\section*{The basis-projected electron repulsion of Li$^+$ in a double-zeta basis}

\subsection*{Problem}

I work in atomic units: lengths are in bohr, $a_0$, energies in hartree, $E_h$, and $1/r_{12}$ stands for $E_ha_0/r_{12}$. Let $\Psi$ be a real, normalized $N$-electron state built from a finite set of real, bounded, orthonormal orbitals $\phi_p$ that span a basis $B$. With $1,2$ short for $\mathbf r_1,\mathbf r_2$, I define
\begin{align}
V_{pq}^{rs}&=\iint\frac{\phi_p(1)\phi_q(2)\phi_r(1)\phi_s(2)}{r_{12}}\,d1\,d2,\\
\Gamma_{rs}^{tu}&=\sum_{\sigma\sigma'}\langle\Psi|a^\dagger_{t\sigma}a^\dagger_{u\sigma'}a_{s\sigma'}a_{r\sigma}|\Psi\rangle,\\
n_2(1,2)&=\sum_{rstu}\phi_r(1)\phi_s(2)\,\Gamma_{rs}^{tu}\,\phi_t(1)\phi_u(2),\\
f^B(1,2)&=\sum_{pqrstu}\phi_p(1)\phi_q(2)\,V_{pq}^{rs}\,\Gamma_{rs}^{tu}\,\phi_t(1)\phi_u(2).
\end{align}
The pair density $n_2$ integrates to $N(N-1)$. Where it is nonzero, the basis-projected interaction is $W^B=f^B/n_2$.

For Li$^+$ I take a basis with the $[3s2p1d]$ shell structure of cc-pVDZ, 14 functions centered on the nucleus. Its exponents and contraction coefficients are assumed round values in place of the tabulated ones, so every number below belongs to this model basis. Each function is a radial factor times a real, normalized spherical harmonic $Y_{\ell m}$. The radial primitives are
\begin{equation}
g_{\ell\alpha}(r)=N_\ell(\alpha)\,r^\ell e^{-\alpha r^2},\qquad
N_\ell(\alpha)^2=\frac{2(2\alpha)^{\ell+3/2}}{\Gamma(\ell+3/2)},
\end{equation}
where $\Gamma$ with an argument is Euler's function. The first $s$ function is the normalized contraction $\phi=RY_{00}$, with
\begin{equation}
R(r)=\mathcal N\sum_{i=1}^3c_i\,g_{0\zeta_i}(r)=\sum_{i=1}^3d_i\,e^{-\zeta_ir^2}.
\end{equation}
The assumed exponents are $\zeta_i=16,\ 3,\ 0.8\ a_0^{-2}$ and the assumed coefficients are $c_i=0.15,\ 0.55,\ 0.45$. The other five shells are single diffuse primitives, with assumed exponents $0.07$ and $0.03\ a_0^{-2}$ for $s$, $0.2$ and $0.03\ a_0^{-2}$ for $p$, and $0.1\ a_0^{-2}$ for $d$. An enlarged basis $B^+$ adds a tight $s$ shell and a tight $p$ shell, with assumed exponents $1$ and $2\ a_0^{-2}$. In both bases I describe the $1s^2$ state by the singlet determinant with spatial factor $\Psi=\phi(1)\phi(2)$.

\begin{enumerate}
\item[(a)] Show that $\frac12\iint W^Bn_2=\langle\Psi|\hat W_{ee}|\Psi\rangle$, where $\hat W_{ee}$ is the Coulomb repulsion, and that $W^B$ is finite at coalescence. For two electrons, establish in what sense $W^B$ tends to $1/r_{12}$.
\item[(b)] Find $\langle\hat W_{ee}\rangle$ and the coalescence value $W^B(\mathbf r,\mathbf r)$ at $r=0$, $0.5\ a_0$ and $1\ a_0$ in both bases. Find the parameter $\mu$ for which $\operatorname{erf}(\mu r_{12})/r_{12}$ has the same coalescence value.
\item[(c)] Find the mean-square deviation of $W^B$ from $1/r_{12}$ for the bases $\{\phi\}$, $B$ and $B^+$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) General properties.}
When I integrate $f^B$ over both positions, orthonormality sets $t=p$ and $u=q$. What remains is the second-quantized expression for the repulsion energy:
\begin{equation}
\frac12\iint f^B\,d1\,d2=\frac12\sum_{pqrs}V_{pq}^{rs}\,\Gamma_{rs}^{pq}=\langle\Psi|\hat W_{ee}|\Psi\rangle .
\label{eq:sum}
\end{equation}
As a matrix in the pairs $(rs)$ and $(tu)$, $\Gamma$ is a sum of Gram matrices and hence positive semidefinite. At a zero of $n_2$ it therefore annihilates the vector $\phi_t(1)\phi_u(2)$, and $f^B$ vanishes too. The zeros of $n_2$ contribute nothing, so Eq.~\eqref{eq:sum} is the required sum rule. Since $f^B$ is a finite sum of bounded functions, $W^B$ is finite wherever $n_2\neq0$, including at $\mathbf r_1=\mathbf r_2$.

For a two-electron singlet I write $\Psi=\sum_{rs}C_{rs}\phi_r(1)\phi_s(2)$ with symmetric $C$. Then $\Gamma_{rs}^{tu}=2C_{rs}C_{tu}$ and $n_2=2\Psi^2$. The sum $\sum_{rs}V_{pq}^{rs}C_{rs}$ is the component of $\Psi/r_{12}$ along $\phi_p\phi_q$. With $\hat P$ the orthogonal projector on the span of these products, I obtain
\begin{equation}
f^B=2\Psi\,\hat P\!\left(\frac{\Psi}{r_{12}}\right),\qquad
W^B=\frac{\hat P(\Psi/r_{12})}{\Psi}.
\label{eq:proj}
\end{equation}
I now require that $\Psi$ be nonzero almost everywhere and that $\langle r_{12}^{-2}\rangle$ be finite. The mean-square deviation follows from the theorem of Pythagoras:
\begin{align}
D^2&\equiv\frac12\iint n_2\left(W^B-\frac1{r_{12}}\right)^2d1\,d2
=\left\|(1-\hat P)\frac{\Psi}{r_{12}}\right\|^2\nonumber\\
&=\langle r_{12}^{-2}\rangle-\left\|\hat P\frac{\Psi}{r_{12}}\right\|^2 .
\label{eq:dev}
\end{align}
For fixed $\Psi$ and nested bases whose union is dense in $L^2$, $\hat P$ tends strongly to the identity and $D^2$ falls monotonically to zero. Thus $W^B\to1/r_{12}$ in the mean square weighted by $n_2$.

\paragraph{(b) Working formula.}
I collect the radial functions of angular momentum $\ell$ in a column $\mathbf g_\ell(r)$, in the order listed, with overlap matrix $S^\ell$. Between primitives,
\begin{equation}
S^\ell_{\alpha\beta}=\left(\frac{2\sqrt{\alpha\beta}}{\alpha+\beta}\right)^{\ell+3/2}.
\end{equation}
Because $\phi$ is spherical, the Laplace expansion of $1/r_{12}$ makes $\langle\chi\chi'|r_{12}^{-1}|\phi\phi\rangle$ vanish unless the basis functions $\chi$ and $\chi'$ share $\ell$ and $m$. The surviving integrals are independent of $m$ and form a matrix $K^\ell$.

Each product $\chi\phi$ is a sum of terms $r^\ell e^{-xr^2}Y_{\ell m}$, whose Fourier transform is
\begin{equation}
(-\mathrm i)^\ell\left(\frac{\pi}{x}\right)^{3/2}\left(\frac{k}{2x}\right)^\ell e^{-k^2/4x}\,Y_{\ell m}(\hat{\mathbf k}).
\end{equation}
With the Coulomb kernel $4\pi/k^2$ and the measure $d^3k/(2\pi)^3$, two such terms with exponents $x$ and $y$ have the repulsion
\begin{equation}
I_\ell(x,y)=\frac{\pi}{2}\,\frac{\int_0^\infty k^{2\ell}e^{-k^2(x+y)/4xy}\,dk}{(xy)^{3/2}(4xy)^\ell}
=\frac{\pi\,\Gamma(\ell+1/2)}{2xy\,(x+y)^{\ell+1/2}} .
\end{equation}
The two factors $Y_{00}$ from $\phi\phi$ supply $1/4\pi$, so
\begin{equation}
K^\ell_{\alpha\beta}=\frac{\Gamma(\ell+1/2)}{8}\sum_{ij}
\frac{N_\ell(\alpha)N_\ell(\beta)\,d_id_j}{(\alpha+\zeta_i)(\beta+\zeta_j)(\alpha+\beta+\zeta_i+\zeta_j)^{\ell+1/2}} .
\end{equation}
The right side has dimension $a_0^{-1}$, which the suppressed factor $E_ha_0$ turns into $E_h$. For elements involving $R$, I contract the primitive elements with the weights $\mathcal Nc_i$.

In a nonorthogonal basis the projector brings one inverse overlap matrix per electron. The addition theorem sums over $m$ to give $(2\ell+1)P_\ell(\cos\theta)/4\pi$, where $P_\ell$ is a Legendre polynomial and $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$. Dividing by $\Psi=R(r_1)R(r_2)/4\pi$, which is positive everywhere, turns Eq.~\eqref{eq:proj} into
\begin{equation}
\begin{aligned}
W^B(1,2)&=\sum_{\ell}(2\ell+1)P_\ell(\cos\theta)\,
\frac{\mathbf g_\ell(r_1)^{T}A^\ell\,\mathbf g_\ell(r_2)}{R(r_1)R(r_2)},\\
A^\ell&=(S^\ell)^{-1}K^\ell(S^\ell)^{-1}.
\end{aligned}
\label{eq:work}
\end{equation}

\paragraph{Numbers.}
Normalization gives $\mathcal N=0.9843$ and $d_i=2.984,\ 3.118,\ 0.9466\ a_0^{-3/2}$. The $s$ blocks of $B$ are
\begin{equation}
S^0=\begin{pmatrix}
1&0.2731&0.1525\\
0.2731&1&0.8774\\
0.1525&0.8774&1
\end{pmatrix},
\end{equation}
\begin{equation}
K^0=\begin{pmatrix}
1.6892&0.3177&0.1741\\
0.3177&0.0686&0.0378\\
0.1741&0.0378&0.0208
\end{pmatrix}E_h .
\end{equation}
The $p$ block has $S^1_{12}=0.3723$ and, in millihartree, $K^1_{11}=10.1\ \mathrm mE_h$, $K^1_{12}=1.21\ \mathrm mE_h$ and $K^1_{22}=0.147\ \mathrm mE_h$. The $d$ block is the single element $K^2_{11}=0.119\ \mathrm mE_h$.

The repulsion energy is the Coulomb integral of $\phi$,
\begin{equation}
\langle\hat W_{ee}\rangle=J=K^0_{11}=1.6892\ E_h=45.97\ \mathrm{eV}.
\end{equation}
To check the sum rule, I integrate Eq.~\eqref{eq:work} with the weight $\Psi^2$. The angular integral removes $\ell>0$, and each radial integral produces the first column of $S^0$. The result is $(S^0A^0S^0)_{11}=J$ in both bases.

At the nucleus the terms with $\ell>0$ vanish through their factors $r^\ell$. There I find
\begin{align}
\mathbf g_0(0)^T&=(7.048,\ 0.3438,\ 0.1821)\ a_0^{-3/2},\\
\mathbf z^T\equiv\mathbf g_0(0)^T(S^0)^{-1}&=(7.742,\ -3.886,\ 2.412)\ a_0^{-3/2},
\end{align}
so that
\begin{equation}
W^B(\mathbf 0,\mathbf 0)=\frac{\mathbf z^TK^0\mathbf z}{R(0)^2}
=\frac{89.08\ E_ha_0^{-3}}{49.68\ a_0^{-3}}=1.793\ E_h .
\end{equation}
Away from the nucleus I set $r_1=r_2=r$ and $\theta=0$ in Eq.~\eqref{eq:work}. For $B^+$ the $s$ and $p$ blocks each gain one row and one column. Since $\operatorname{erf}(\mu r_{12})/r_{12}\to2\mu/\sqrt\pi$ as $r_{12}\to0$, the matching parameter, with units restored, is
\begin{equation}
\mu^B(r)=\frac{\sqrt\pi}{2}\,\frac{W^B(\mathbf r,\mathbf r)}{E_ha_0}.
\end{equation}
The coalescence values and matching parameters are:
\begin{center}
\begin{tabular}{ccccc}
\hline
$r/a_0$ & $W^B/E_h$ & $W^{B^+}/E_h$ & $\mu^Ba_0$ & $\mu^{B^+}a_0$\\
\hline
0 & 1.793 & 3.907 & 1.589 & 3.462\\
0.5 & 1.746 & 2.476 & 1.547 & 2.195\\
1 & 1.576 & 2.903 & 1.396 & 2.573\\
\hline
\end{tabular}
\end{center}

\paragraph{(c) Distance from the Coulomb interaction.}
The density $\phi^2$ has the Fourier transform $\tilde\rho(k)=(\sqrt\pi/4)\sum_{ij}d_id_j\,b_{ij}^{-3/2}e^{-k^2/4b_{ij}}$, with $b_{ij}=\zeta_i+\zeta_j$. The transform of $r_{12}^{-2}$ is $2\pi^2/k$, which gives
\begin{equation}
\langle r_{12}^{-2}\rangle=\int_0^\infty k\,\tilde\rho^{\,2}\,dk
=\frac\pi8\sum_{iji'j'}\frac{d_id_jd_{i'}d_{j'}}{\sqrt{b_{ij}b_{i'j'}}\,(b_{ij}+b_{i'j'})}
=4.8506\ a_0^{-2}.
\end{equation}
This is finite, as Eq.~\eqref{eq:dev} requires, and corresponds to a mean squared repulsion of $4.8506\ E_h^2$. Components of different $(\ell,m)$ are orthogonal, so
\begin{equation}
D^2=\langle r_{12}^{-2}\rangle-\sum_\ell(2\ell+1)\operatorname{tr}(A^\ell K^\ell).
\end{equation}
For the one-function basis $\{\phi\}$, Eq.~\eqref{eq:work} reduces to the constant $W=J$, and the subtracted sum is $J^2$. The three results are
\begin{equation}
D^2_{\{\phi\}}=1.997\ E_h^2,\qquad
D^2_{B}=1.932\ E_h^2,\qquad
D^2_{B^+}=1.217\ E_h^2 .
\end{equation}

The five diffuse shells of $B$ remove 3.3\,\% of the one-function value of $D^2$, and the two tight shells remove a further and larger share, 36\,\%. Along the same sequence of bases the coalescence value at the nucleus rises from $1.689\ E_h$ through $1.793\ E_h$ to $3.907\ E_h$, while the sum rule holds the pair-weighted mean of the interaction at $1.689\ E_h$.

The plot below compares the projected interaction in both bases with $1/r_{12}$ as a function of the angle $\theta$, with both electrons held at $r_1=r_2=0.5\ a_0$. In $B$ the interaction stays almost constant at $1.746\ E_h$, because the diffuse $p$ and $d$ shells contribute very little at this radius. In $B^+$ the tight $p$ shell makes it fall from $2.476\ E_h$ at coalescence to $1.28\ E_h$ at $\theta=\pi$, so it follows the trend of the Coulomb interaction but remains finite where $1/r_{12}$ diverges.

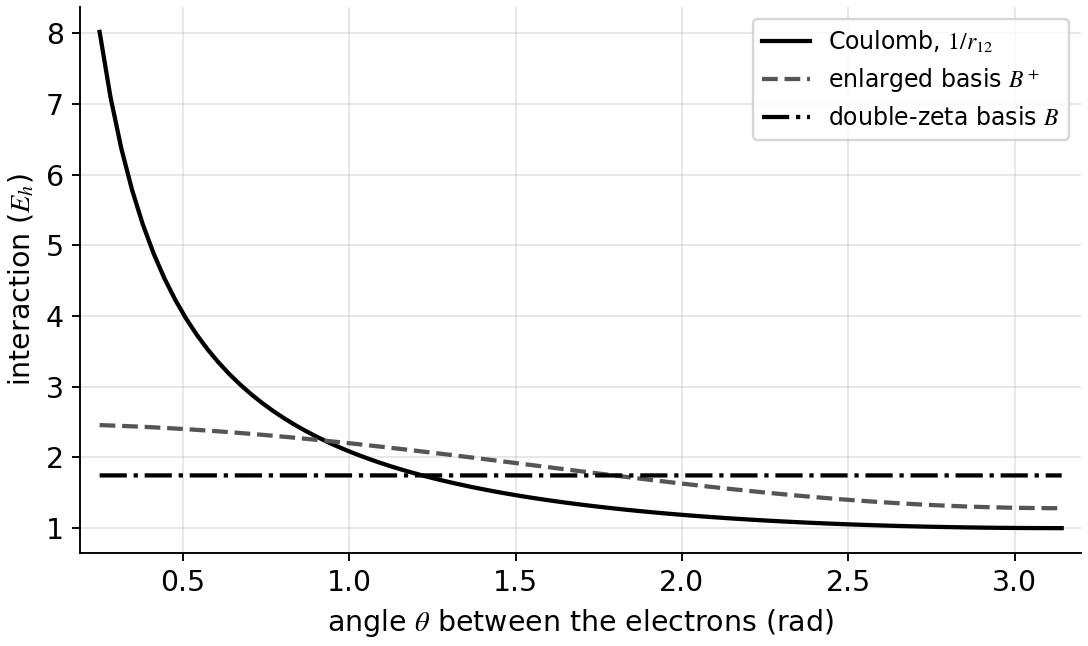

